**The first unit of a chain: margin comments on the Flory–Schulz distribution and the Mayo equation**

The lines under comment are

x(n) = (1 − p) pⁿ⁻¹,  w(n) = n (1 − p)² pⁿ⁻¹,  Xn = 1/(1 − p),  Xw/Xn = 1 + p

1/Xn = 1/Xn0 + CM + CS[S]/[M]  (Mayo)

Here p is the probability that a growing chain adds another monomer before it ends, x(n) is the number fraction of finished chains with n monomer units, and w(n) is the fraction of all units that sit in such chains. Xn and Xw are the means of n over x(n) and w(n). The first line holds for chains of any mean length. The Mayo line rests on one more assumption: chains are so long that the unit which starts a chain can be left out of the count. The comments follow that unit through ethylene oligomerisation on nickel with p = α = 0.7.

**Beside "growth probability p": which steps are meant**

Take a model nickel site with these assumed steps, where M is ethylene and S is hydrogen:

- Start: Ni–H + C₂H₄ → Ni–C₂H₅, a chain with n = 1.
- Growth: n → n + 1, with rate kp[M] per chain.
- Elimination: an alkene leaves and Ni–H remains, with rate kβ per chain.
- Transfer to monomer: an alkene leaves and Ni–C₂H₅ remains, with rate kM[M] per chain.
- Transfer to hydrogen: an alkane leaves and Ni–H remains, with rate kS[S] per chain.

The rate constants do not depend on n, the temperature and concentrations are held fixed, and the site populations are steady. With CM = kM/kp and CS = kS/kp, the ratio of the ending rate to the growth rate is

y = kβ/(kp[M]) + CM + CS[S]/[M].

Hence p = 1/(1 + y) and y = (1 − p)/p.

**Beside "x(n) = (1 − p) pⁿ⁻¹": why the exponent is n − 1**

Every chain begins with one unit, supplied by the start step or by transfer to monomer, so a chain of n units has grown n − 1 times and then ended. Differentiating Σ pⁿ = 1/(1 − p), summed from n = 0, gives Σ n pⁿ⁻¹ = 1/(1 − p)². Multiplying by p and differentiating again gives Σ n² pⁿ⁻¹ = (1 + p)/(1 − p)³. After multiplication by 1 − p these are the first two moments of x(n). The first is Xn = 1/(1 − p), and the second divided by the first is Xw = (1 + p)/(1 − p).

**Beside "divide the growth rate by the ending rate": where the assumption enters**

Let r be the total rate of growth steps. Chains then end at the rate yr. The quotient r/(yr) = 1/y is the mean number of growth steps per chain, and setting it equal to Xn gives the Mayo equation, 1/Xn = y.

The quotient omits the starting units. In the steady state chains start as fast as they end, so units enter chains at the rate r + yr. Finished chains carry units away at the same rate. Therefore

Xn = (r + yr)/(yr) = 1 + 1/y,

which equals 1/(1 − p), in agreement with the distribution. At α = 0.7 a chain makes on average 2.33 growth steps but contains 3.33 units.

**Beside "1/Xn = y": the first correction**

Inverting the full count gives

1/Xn = y/(1 + y) = y − y² + y³/(1 + y).

The first correction to the Mayo equation is −y². Dividing by the full value shows what each stage achieves: y is too large by the fraction y, and y − y² is too small by the fraction y².

For α = 0.7:

- ratio of ending to growth, y: 0.429
- first correction, −y²: −0.184
- corrected value, y − y²: 0.245
- full value, y/(1 + y): 0.300

The uncorrected equation thus overestimates 1/Xn by 42.9 percent. With the first correction the value is 18.4 percent too low. To keep the error of the uncorrected equation below a fraction of 0.01, y must be below that fraction, which requires Xn above 101.

The expansion of 1/Xn in powers of y is plotted here, cut off after y and after −y², together with the full value y/(1 + y). The Mayo line runs above the full curve and the corrected one below it, and both gaps widen as y grows. The vertical line marks the value of y for α = 0.7, where the corrected curve is still the closer of the two.

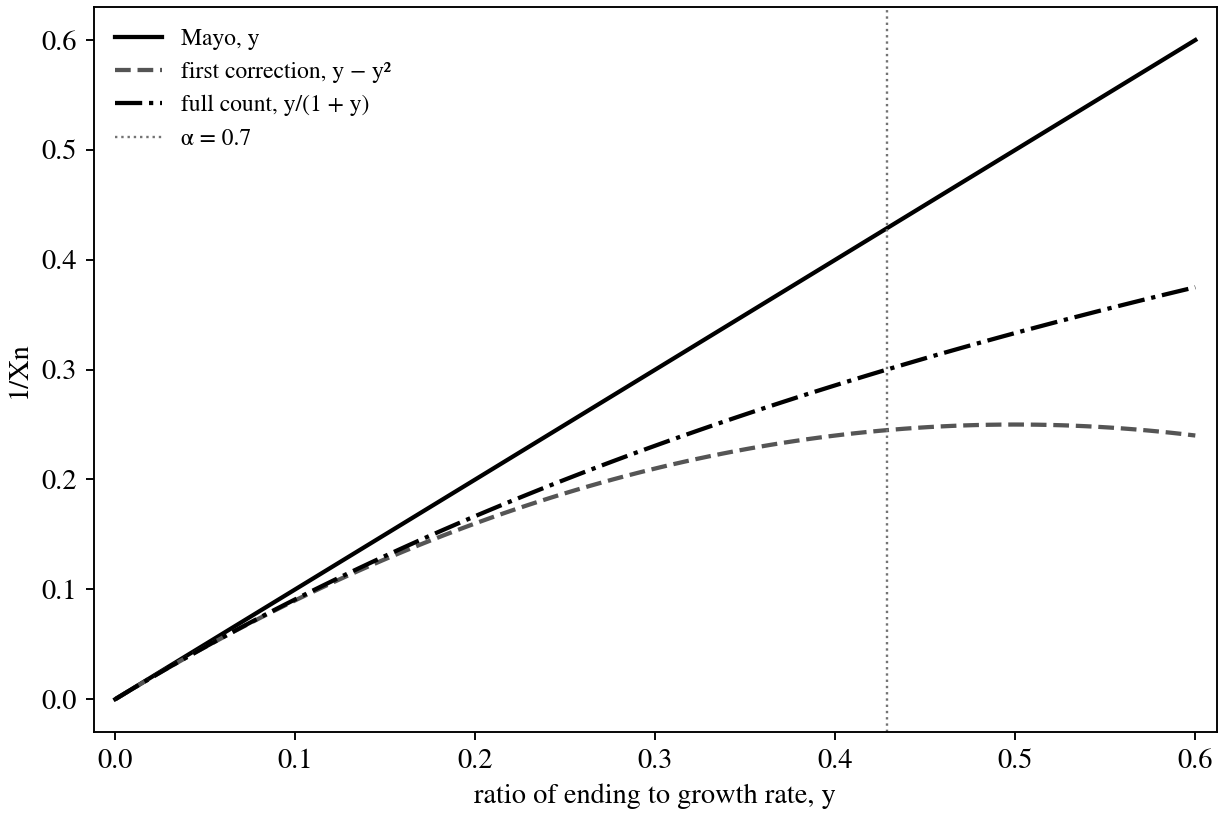

**Beside "1/Xn0": what the zero refers to**

Let Xn0 be the mean length with both transfer reactions absent. Then kβ/(kp[M]) = 1/(Xn0 − 1), and the equation that keeps the starting unit is

1/(Xn − 1) = 1/(Xn0 − 1) + CM + CS[S]/[M].

For long chains the subtracted ones drop out and the Mayo equation returns. If Xn0 instead denotes the mean length without hydrogen but with transfer to monomer, CM is already contained in the first term and must not be added again.

**Beside "the slope is CS": what the omission does to a transfer constant**

Vary [S] at fixed [M]. Differentiating y/(1 + y) with respect to [S]/[M] gives the slope

CS/(1 + y)² = CS p².

If α = 0.7 applies before hydrogen is added, the initial slope is 0.490 CS. Since p falls as hydrogen is added, the plot of 1/Xn against [S]/[M] also bends downwards.

For two readings with growth probabilities p and p′, the slope of the line through them is CS p p′. Take an assumed CS = 0.5 and an assumed second reading at [S]/[M] = 0.2. The growth probability falls to 0.654 and Xn to 2.89. The line through the two values of 1/Xn has the slope 0.229, less than half of the CS put in. The same two readings plotted as 1/(Xn − 1) give 0.500, the value put in.

**Beside "Xw/Xn = 2" and "Xw/Xn = 3/2": the same unit again**

The variance of x(n) is (1 + p)/(1 − p)² − 1/(1 − p)² = p/(1 − p)². Since Xw/Xn = 1 + variance/mean², single chains have

Xw/Xn = 1 + p = 2 − 1/Xn.

Now suppose that every finished molecule is formed by joining two independent chains, a different ending from those of the nickel model. The number fraction becomes (n − 1)(1 − p)² pⁿ⁻² for n ≥ 2. Means and variances add, so the mean is 2/(1 − p), the variance is 2p/(1 − p)², and

Xw/Xn = 1 + p/2 = 3/2 − 1/Xn,

with Xn now the mean length of the joined molecules. The values 2 and 3/2 are the limits p → 1, and in both cases the correction is −1/Xn. At p = 0.7 the ratios are 1.70 and 1.35.

**Beside "n = 1": a product that is also the monomer**

Without hydrogen, a chain that ends at n = 1 leaves as ethylene. This happens to the fraction 1 − p = 0.300 of all chains. If the product count begins at n = 2, the distribution is (1 − p) pⁿ⁻², and its mean is

Xn′ = 1 + 1/(1 − p) = 2 + 1/y.

The quotient of growth and ending rates now falls short by two units, and the expansion becomes 1/Xn′ = y − 2y² + 4y³/(1 + 2y). The first correction has doubled. For α = 0.7 the mean over the products from butene upwards is 4.33, against 2.33 from the quotient. In this count the quantity equal to y is 1/(Xn′ − 2).